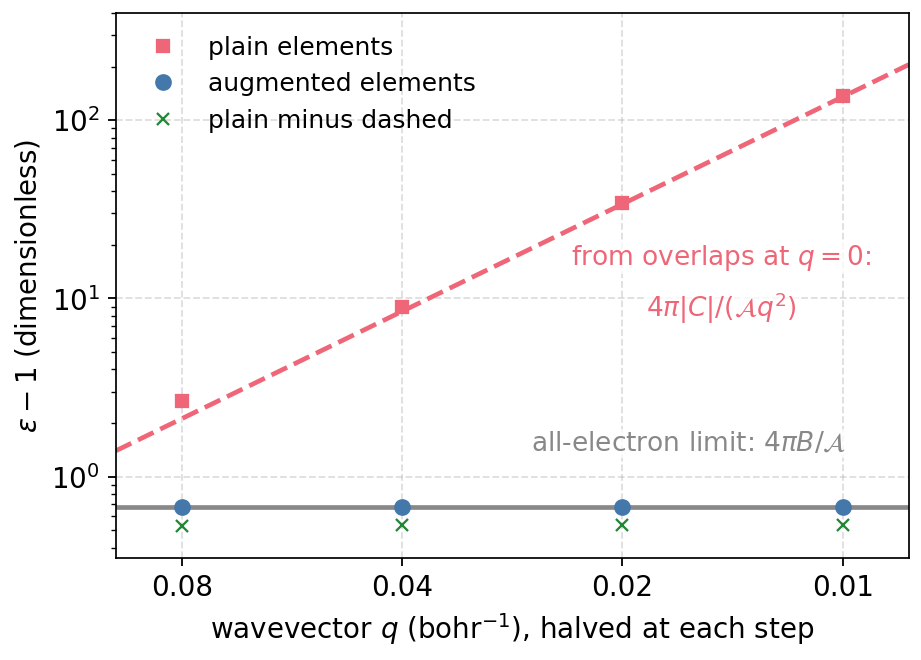

How far from perpendicular are two sets of quantum states? The salmon squares can tell us, although they show a dielectric constant $\epsilon$.

The system is a model crystal of parallel chains, computed with ultrasoft pseudopotentials, which replace the true electron waves by smoother ones. True filled and empty states have zero overlap. The smooth ones need a correction near the atoms to restore this, and the "plain" calculation leaves it out of the response.

**Readings.** The square at $q=0.04$ bohr$^{-1}$ stands at $9.0\pm0.5$, and the one at $0.02$ at $34\pm2$. The green crosses show what remains of each square after a pure $K/q^2$ term is removed. Follow them from left to right: their course is why subtracting one square from the other leaves only the $K/q^2$ part.

$$K\approx\frac{34-9.0}{1/0.02^2-1/0.04^2}=\frac{25}{1875}\approx0.0133\pm0.0011\ \text{bohr}^{-2}$$

To test this, work out $K/q^2$ at $q=0.01$ bohr$^{-1}$ and compare it with the last square.

**From response to overlap.** In the $K/q^2$ term, each filled–empty pair contributes its squared overlap divided by its energy difference. No difference is smaller than the gap, $\Delta=0.514$ hartree. With chain period $a=6$ bohr and cross-section $\mathcal A=16$ bohr$^2$ per chain, the squared overlaps of a filled state with all empty states, averaged over the filled band, therefore add up to at least

$$\frac{a\,\mathcal A\,\Delta\,K}{16\pi}\approx\frac{6\times16\times0.514\times0.0133}{50.3}\approx0.013\pm0.001.$$

The square root of this minimum is about $0.11$, with a reading error of about 4%. Perpendicular states would give zero.

So a response to slowly varying fields sets a minimum for the combined overlap of filled with empty states at $q=0$. The squares climb away from the grey line as $q$ shrinks because the long-range Coulomb force multiplies the squared overlaps by $1/q^2$.